# Appendix: Co-reactant dose needed to drive an unfavourable ligand exchange by flow

## Premises and notation

A surface in a chamber of volume $V$ has $N$ sites, each carrying either the ligand L that is to be removed or the group X that replaces it. A gaseous co-reactant A makes the exchange one for one and releases one molecule of a gaseous product P:

$$\mathrm{L(s)+A(g)\rightleftharpoons X(s)+P(g)}.\tag{1}$$

The ligand fraction $\theta$ is the fraction of sites that carry L. It starts at 1 and is to be lowered to a target $f$, with $0<f<1$. A and P together are called the active gas. In terms of the partial pressures, the active gas has the pressure $p=p_{\mathrm A}+p_{\mathrm P}$ and the product fraction $y=p_{\mathrm P}/p$. The dose $D$ is the number of co-reactant molecules supplied per site, whether or not they react. Energies are counted per molecule, and $k_{\mathrm B}$ is the Boltzmann constant.

The model rests on six premises.

1. The sites are equivalent, independent and fixed in number. Reaction (1) is the sole process that takes up or releases A and P.
2. The gas is ideal, any carrier gas is inert, and gas and surface have the same constant temperature $T$.
3. The gas is well mixed, so that the outflow has the composition of the gas above the surface.
4. The exchange is quasi-equilibrated: at each instant gas and surface satisfy the equilibrium condition of reaction (1).
5. The storage of active gas in the chamber is set to zero in the flow balance.
6. The feed contains no P.

Problems 1 to 4 derive the dose and its limits. Problems 5, 6 and 7 each relax one of the last three premises, and Problem 8 applies the results to fluoride on alumina.

## Problem 1. Equilibrium composition of the gas

*Find the product fraction $y_{\mathrm{eq}}(\theta)$ of a gas in equilibrium with a surface of ligand fraction $\theta$.*

**Solution.** Let $g_{\mathrm L}$ and $g_{\mathrm X}$ be the free energies of a site carrying L and X. For large $N$, Stirling's formula applied to the number of arrangements of the two groups gives the free energy of the surface,

$$G_{\mathrm s}=N\left[\theta g_{\mathrm L}+(1-\theta)g_{\mathrm X}\right]+Nk_{\mathrm B}T\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Each gas has the chemical potential $\mu_i=\mu_i^\circ+k_{\mathrm B}T\ln(p_i/p^\circ)$, with a common standard pressure $p^\circ$. One exchange lowers $\theta$ by $1/N$, removes one A and adds one P. It changes the free energy by

$$\Delta G=-\frac1N\frac{\partial G_{\mathrm s}}{\partial\theta}+\mu_{\mathrm P}-\mu_{\mathrm A}=\Delta G^\circ+k_{\mathrm B}T\ln\frac{(1-\theta)\,p_{\mathrm P}}{\theta\,p_{\mathrm A}},$$

where $\Delta G^\circ=g_{\mathrm X}-g_{\mathrm L}+\mu_{\mathrm P}^\circ-\mu_{\mathrm A}^\circ$. Setting $\Delta G=0$ yields the law of mass action,

$$\frac{(1-\theta)\,y}{\theta\,(1-y)}=K,\qquad K=\exp\left(-\frac{\Delta G^\circ}{k_{\mathrm B}T}\right).\tag{2}$$

The exchange is called unfavourable when $\Delta G^\circ>0$, that is, when $K<1$. The pressures $p$ and $p^\circ$ have cancelled because reaction (1) conserves the number of gas molecules. Solving for $y$ gives

$$y_{\mathrm{eq}}(\theta)=\frac{K\theta}{1-\theta+K\theta},\qquad \frac1{y_{\mathrm{eq}}(\theta)}=\frac1{K\theta}+1-\frac1K.\tag{3}$$

The derivative $K/(1-\theta+K\theta)^2$ is positive, so $y_{\mathrm{eq}}$ falls steadily from 1 to 0 as the ligands are removed. Removal lowers the free energy as long as $y<y_{\mathrm{eq}}(\theta)$.

## Problem 2. Closed pulses

*In a closed pulse, pure A is admitted to the empty chamber, equilibrium is reached, and the gas is removed without further change of $\theta$. Find the dose that reaches $f$ in one pulse, and the smallest total dose that reaches it in $m$ pulses.*

**Solution.** Let pulse $j$ contain $Nd_j$ molecules and lower the ligand fraction from $\theta_{j-1}$ to $\theta_j$. It produces $N(\theta_{j-1}-\theta_j)$ molecules of P, while the number of active molecules stays $Nd_j$. The final product fraction is therefore $(\theta_{j-1}-\theta_j)/d_j$. Equating it to $y_{\mathrm{eq}}(\theta_j)$ and using Eq. (3) gives

$$d_j=\frac1K\left(\frac{\theta_{j-1}}{\theta_j}-1\right)+\left(1-\frac1K\right)(\theta_{j-1}-\theta_j).$$

A single pulse from 1 to $f$ thus needs

$$D^{(1)}(f)=(1-f)+\frac{(1-f)^2}{Kf}.\tag{4}$$

For $m$ pulses with $\theta_0=1$ and $\theta_m=f$, the differences $\theta_{j-1}-\theta_j$ add up to $1-f$ whatever the intermediate values are. The ratios $\theta_{j-1}/\theta_j$ have the fixed product $1/f$. By the inequality of the arithmetic and geometric means, their sum is smallest when each equals $f^{-1/m}$. The smallest total dose is then

$$D^{(m)}(f)=\frac mK\left(f^{-1/m}-1\right)+\left(1-\frac1K\right)(1-f).\tag{5}$$

As $f\to0$, the dose of a single pulse grows as $1/f$. Dividing it into $m$ pulses, with the product removed after each, weakens the growth to $f^{-1/m}$.

## Problem 3. Continuous flow

*Co-reactant enters at $Q(t)$ molecules per unit time, and the active-gas pressure $p$ is held constant. Derive the balance of the product and find the dose that lowers $\theta$ from 1 to $f$.*

**Solution.** The chamber holds a constant number $n=pV/(k_{\mathrm B}T)$ of active molecules, of which $ny$ are P and $n(1-y)$ are A. Let $Q_{\mathrm{out}}$ be the outflow of active molecules. By premise 3 a fraction $y$ of this outflow is P. The surface converts A into P at the rate $-N\,d\theta/dt$, so the two balances are

$$n\frac{d(1-y)}{dt}=Q-(1-y)\,Q_{\mathrm{out}}+N\frac{d\theta}{dt},\qquad n\frac{dy}{dt}=-y\,Q_{\mathrm{out}}-N\frac{d\theta}{dt}.$$

Their sum gives $Q_{\mathrm{out}}=Q$. With the dose increment $dD=Q\,dt/N$ and the storage ratio $s=n/N$, the balance of P becomes

$$\frac{d\theta}{dD}+s\,\frac{dy}{dD}=-y.\tag{6}$$

Premise 5 sets $s=0$, and premise 4 sets $y=y_{\mathrm{eq}}(\theta)$. Hence $d\theta/dD=-y_{\mathrm{eq}}(\theta)$: each molecule supplied carries away, on average, $y_{\mathrm{eq}}$ ligands. Separating the variables and inserting Eq. (3) gives

$$D_{\mathrm{fl}}(f)=\int_f^1\frac{d\theta}{y_{\mathrm{eq}}(\theta)}=\int_f^1\left(\frac1{K\theta}+1-\frac1K\right)d\theta .$$

Under premises 1 to 6, the co-reactant-to-site ratio needed in flow is therefore

$$\boxed{\,D_{\mathrm{fl}}(f)=\frac1K\ln\frac1f+\left(1-\frac1K\right)(1-f)\,}\tag{7}$$

This dose is finite for every $K>0$ and $f>0$, so the flow can drive an unfavourable exchange to any nonzero target. It is independent of $p$, of the carrier gas and of the time course of $Q$. At constant $Q$ the exposure lasts $t=ND_{\mathrm{fl}}/Q$.

To compare Eqs. (5) and (7), put $w=\ln(1/f)>0$. Then $m(f^{-1/m}-1)=m(e^{w/m}-1)$, which exceeds $w$ for every finite $m$ and tends to $w$ as $m\to\infty$. The flow thus needs less co-reactant than any finite sequence of closed pulses, and it is the limit of infinitely many small ones.

## Problem 4. Limits and inversion

*Split the flow dose into its reacted and unreacted parts, examine its limits, and solve Eq. (7) for $K$ and for $f$.*

**Solution.** Collecting the terms in $1/K$ gives

$$D_{\mathrm{fl}}=(1-f)+\frac{\phi(f)}K,\qquad \phi(f)=\ln\frac1f-(1-f).\tag{8}$$

The first term counts the molecules that react, one for each ligand removed. The second counts those that leave unreacted, and it is positive because $\ln f<f-1$. The utilisation of the co-reactant is defined as $\eta=(1-f)/D_{\mathrm{fl}}$.

For $K\to\infty$ the dose tends to the stoichiometric value $1-f$. For $K=1$ it is $\ln(1/f)$. For $K\to0$ at fixed $f$ the unreacted part dominates, and $D_{\mathrm{fl}}\approx\phi(f)/K$. By Eq. (8), this last form falls short of the full dose by the fraction $\eta$.

At the start of an unfavourable exchange the converted fraction $x=1-f$ is small, and $\phi=x^2/2+x^3/3+\dots$. In the range $K\ll x\ll1$ the quadratic term dominates Eq. (8), so the conversion grows as a square root of the dose, $x\approx\sqrt{2KD}$. Towards the end the logarithm dominates. A further tenfold reduction of the ligand fraction costs

$$D_{\mathrm{fl}}(f/10)-D_{\mathrm{fl}}(f)=\frac{\ln10}K+\frac9{10}\left(1-\frac1K\right)f,$$

which tends to the constant $(\ln10)/K$ as $f\to0$.

Since $D_{\mathrm{fl}}$ decreases with $K$, an available dose $D>1-f$ reaches the target if the equilibrium constant is at least

$$K_{\min}=\frac{\phi(f)}{D-(1-f)}.\tag{9}$$

A co-reactant therefore qualifies if its exchange has $\Delta G^\circ\le-k_{\mathrm B}T\ln K_{\min}$.

To find the ligand fraction left by a dose $D$, put $b=1-K$. Equation (7) reads $KD=-\ln f-b(1-f)$, or $fe^{-bf}=e^{-b-KD}$. Multiplying by $-b$ brings this to the defining form $We^W=\text{const}$ of the Lambert function, with $W=-bf$. For $K\ne1$,

$$f=-\frac1b\,W_0\!\left(-b\,e^{-b-KD}\right).\tag{10}$$

The principal branch $W_0$ applies because $-bf>-1$. For $K=1$ the solution is $f=e^{-D}$.

## Problem 5. Gas storage

*Relax premise 5. The chamber is first filled with $n=sN$ molecules of pure A, which equilibrate with the surface before the flow starts. Find the total dose, filling included, and bound its difference from Eq. (7).*

**Solution.** The filling is a closed pulse of dose $s$. It lowers the ligand fraction to $\theta_*=1-x_*$, where $D^{(1)}(\theta_*)=s$. By Eq. (4), $x_*$ satisfies $(1-K)x_*^2+K(1+s)x_*-Ks=0$, whose root between 0 and 1 is

$$x_*=\frac{2Ks}{K(1+s)+\sqrt{K^2(1-s)^2+4Ks}}.$$

During the subsequent flow, Eq. (6) gives $dD=-d\theta/y-s\,dy/y$ with $y=y_{\mathrm{eq}}(\theta)$. For a target $f<\theta_*$, integrating from $\theta_*$ to $f$ and adding the filling gives

$$D_{\mathrm{st}}=D_{\mathrm{fl}}(f)+\left[s-D_{\mathrm{fl}}(\theta_*)\right]+s\ln\frac{y_{\mathrm{eq}}(\theta_*)}{y_{\mathrm{eq}}(f)}.\tag{11}$$

The square bracket lies between 0 and $s$, because Problem 3 showed that $0<D_{\mathrm{fl}}(\theta_*)<D^{(1)}(\theta_*)=s$. The logarithm is bounded through $y_{\mathrm{eq}}(f)<y_{\mathrm{eq}}(\theta_*)<1$. Together these inequalities give

$$0<D_{\mathrm{st}}-D_{\mathrm{fl}}(f)<s\left[1+\ln\frac1{y_{\mathrm{eq}}(f)}\right].\tag{12}$$

Storage is negligible when the right-hand side is small compared with $D_{\mathrm{fl}}$. As $K\to0$ at fixed $f$ and $s$, the bound grows as $s\ln(1/K)$, whereas the dose grows as $1/K$. For a sufficiently unfavourable exchange, Eq. (7) therefore holds to a small relative error even if the chamber contains more active molecules than there are sites.

## Problem 6. Finite exchange rate

*Relax premise 4. Take the net rate of exchange per site to be*

$$r=k\left[p_{\mathrm A}\theta-\frac{p_{\mathrm P}(1-\theta)}K\right],$$

*with a constant forward rate coefficient $k$. Find the dose and the exposure time at constant $Q$ and $p$, with $s=0$.*

**Solution.** This rate vanishes when Eq. (2) holds, so it is consistent with the equilibrium of Problem 1. Without storage, the product leaves as fast as it forms, $Qy=Nr$. In terms of the Damköhler number $\Lambda=Nkp/Q$, this condition is

$$y=\Lambda\left[(1-y)\,\theta-\frac{y\,(1-\theta)}K\right].$$

The equation is linear in $y$, and its solution can be written as

$$\frac1y=\frac1{y_{\mathrm{eq}}(\theta)}+\frac1{\Lambda\theta}.$$

Equation (6) still gives $dD=-d\theta/y$. Integration from 1 to $f$ yields

$$D_{\mathrm{kin}}=D_{\mathrm{fl}}(f)+\frac1\Lambda\ln\frac1f,\qquad t=\frac{ND_{\mathrm{fl}}(f)}Q+\frac1{kp}\ln\frac1f.\tag{13}$$

The exposure time is the sum of a supply time, set by $K$ and $Q$, and a reaction time, set by $kp$. For this rate law, Eq. (7) is a lower bound on the dose, and raising $k$ at fixed $K$ cannot bring the dose below it. The quasi-equilibrium result is recovered when $\Lambda\gg\ln(1/f)/D_{\mathrm{fl}}$.

## Problem 7. Product in the feed

*Relax premise 6. A fraction $z$ of the active molecules in the feed is P, with $0<z<1$, and $Q$ and $D$ now count A and P together. Find the limiting ligand fraction and the dose needed to reach a target above it.*

**Solution.** The feed adds a source $zQ$ to the balance of P and reduces the source of A to $(1-z)Q$. With $s=0$ and quasi-equilibrium, Eq. (6) is replaced by

$$\frac{d\theta}{dD}=-\left[y_{\mathrm{eq}}(\theta)-z\right].$$

Removal stops where $y_{\mathrm{eq}}=z$. By Eq. (3) this happens at

$$\theta_\infty=\frac zB,\qquad B=K+z(1-K).\tag{14}$$

A target $f$ is thus reached with a finite dose if and only if $z<y_{\mathrm{eq}}(f)$. With $b=1-K$ as before, $y_{\mathrm{eq}}-z=B(\theta-\theta_\infty)/(1-b\theta)$ and $1-b\theta_\infty=K/B$. These two relations give

$$\frac1{y_{\mathrm{eq}}-z}=\frac K{B^2}\,\frac1{\theta-\theta_\infty}-\frac bB .$$

Integrating from $f>\theta_\infty$ to 1 yields

$$D_{\mathrm{imp}}=\frac K{B^2}\ln\frac{1-\theta_\infty}{f-\theta_\infty}-\frac bB\,(1-f).\tag{15}$$

For $z\to0$, $B\to K$ and $\theta_\infty\to0$, and Eq. (7) is recovered. For $z\ll K\ll1$ the limiting fraction is $\theta_\infty\approx z/K$, so the product fraction of the feed appears on the surface magnified by $1/K$.

## Problem 8. Fluoride removal by water on Al₂O₃

*A model alumina surface, initially fully fluorinated, reacts with water according to*

$$\mathrm{Al{-}F(s)+H_2O(g)\rightleftharpoons Al{-}OH(s)+HF(g)}.$$

*The surface is a basal plane of corundum with an area of 700 cm². The hexagonal lattice constant is $a$ = 4.7589 Å (compiled value, Lallet 2009), used here without thermal expansion. Assume $\nu$ = 2 exchangeable sites per surface cell, and a temperature-independent $\Delta G^\circ$ of 0.35 eV. At $T$ = 550 K, water enters at $Q$ = 5.0 × 10¹⁹ molecules per second. The chamber volume is 1000 cm³ and the active-gas pressure is 10 Pa.*

*(a) Find the dose and the time needed to reach $f$ = 0.01, and compare with other targets and with closed pulses.*

*(b) Find the separate effects of gas storage, of an assumed rate coefficient $k$ = 1 Pa⁻¹ s⁻¹, and of an HF fraction $z$ = 1.0 × 10⁻⁶ in the feed.*

*(c) Find what an exposure of 10 s achieves, what $\Delta G^\circ$ would reach the target in that time, and what dose the target needs at 650 K.*

**Solution.** Here L is F, X is OH, A is water and P is HF. All the values below belong to the model defined by the assumed parameters.

**(a)** The basal cell has the area $\sqrt3\,a^2/2$, so the site density is $2\nu/(\sqrt3\,a^2)$ = 10.2 nm⁻² and the surface has $N$ = 7.14 × 10¹⁷ sites. Equation (2) gives $K$ = 6.21 × 10⁻⁴, which is much below 1. At the target, $\phi$ = 3.62, and Eq. (8) gives

$D_{\mathrm{fl}}$ = 5830 water molecules per site.

This is 4.16 × 10²¹ molecules in all, or 0.124 g of water for a molecular mass of 18 amu. The flow delivers it in 83.2 s. The same formulas give the following values for four targets, with the single-pulse dose of Eq. (4) in the last column.

| Fluoride fraction $f$ | Flow dose $D_{\mathrm{fl}}$ | Utilisation $\eta$ | Time (s) | Single pulse $D^{(1)}$ |
|---|---|---|---|---|
| 0.5 | 312 | 0.00160 | 4.45 | 806 |
| 0.1 | 2260 | 3.98 × 10⁻⁴ | 32.3 | 1.31 × 10⁴ |
| 0.01 | 5830 | 1.70 × 10⁻⁴ | 83.2 | 1.58 × 10⁵ |
| 0.001 | 9520 | 1.05 × 10⁻⁴ | 136 | 1.61 × 10⁶ |

In every row the utilisation is below one percent, so the small-$K$ form $\phi(f)/K$ reproduces the flow dose to better than one percent. The step between the last two rows costs 3700 molecules per site, against the limiting value $(\ln10)/K$ = 3710. For $f$ = 0.01, a single closed pulse needs 27.1 times the flow dose, and ten optimally divided pulses need 1.34 times the flow dose by Eq. (5).

The target fraction $f$ runs from 0.001 to 0.5 in the figure, which compares the flow dose of Eq. (7) with the smallest doses for one, three and ten closed pulses from Eq. (5), all at $T$ = 550 K and $K$ = 6.21 × 10⁻⁴. As $f$ falls, the dose of a single pulse grows as $1/f$, whereas the flow dose grows only logarithmically. Dividing the dose into more pulses brings it down towards the flow curve, which is the lowest at every target.

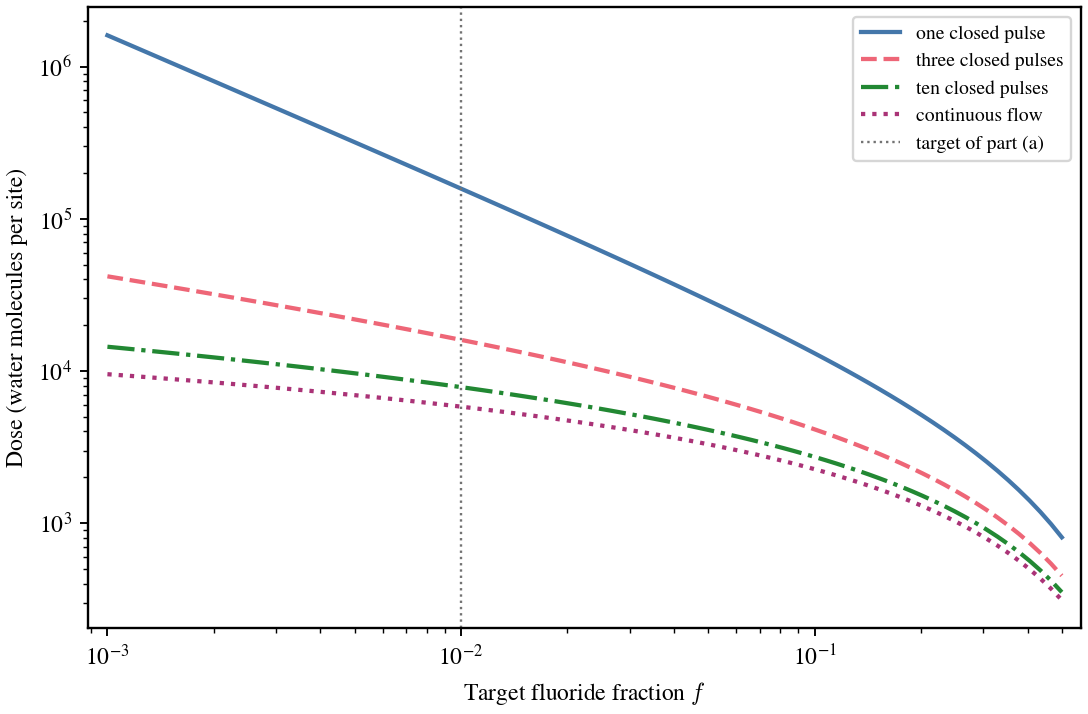

**(b)** The storage ratio is $s$ = 1.84, and the initial filling lowers the fluoride fraction to $\theta_*$ = 0.967. Equation (11) adds 15.6 molecules per site, within the bound of 23.9 from Eq. (12). The addition is 0.27 % of the flow dose, although the chamber holds more active molecules than the surface has sites.

The assumed rate coefficient gives $\Lambda$ = 0.143. By Eq. (13) the reaction time is 0.46 s, and the dose rises by 0.55 %. Storage and finite rate thus each change the result of Eq. (7) by less than one percent.

The target can be reached provided the HF fraction of the feed is below $y_{\mathrm{eq}}(f)$ = 6.27 × 10⁻⁶. The stated feed meets this condition. It sets a limiting fluoride fraction $\theta_\infty$ = 0.00161 by Eq. (14), and Eq. (15) gives $D_{\mathrm{imp}}$ = 6080, which is 4.4 % above the dose of pure water.

**(c)** With premises 1 to 6 restored, an exposure of 10 s supplies $D=Qt/N$ = 700 molecules per site. Equation (10) shows that it leaves a fluoride fraction of 0.332. By Eq. (9), reaching $f$ = 0.01 with this dose requires $K_{\min}$ = 0.00517, which at 550 K corresponds to a $\Delta G^\circ$ of at most 0.250 eV.

With the assumed $\Delta G^\circ$ of 0.35 eV retained, heating to 650 K raises the equilibrium constant to 0.00193. Equation (7) then gives 1870 water molecules per site, smaller by a factor of 3.11 than at 550 K, and the same flow reaches the target in 26.7 s.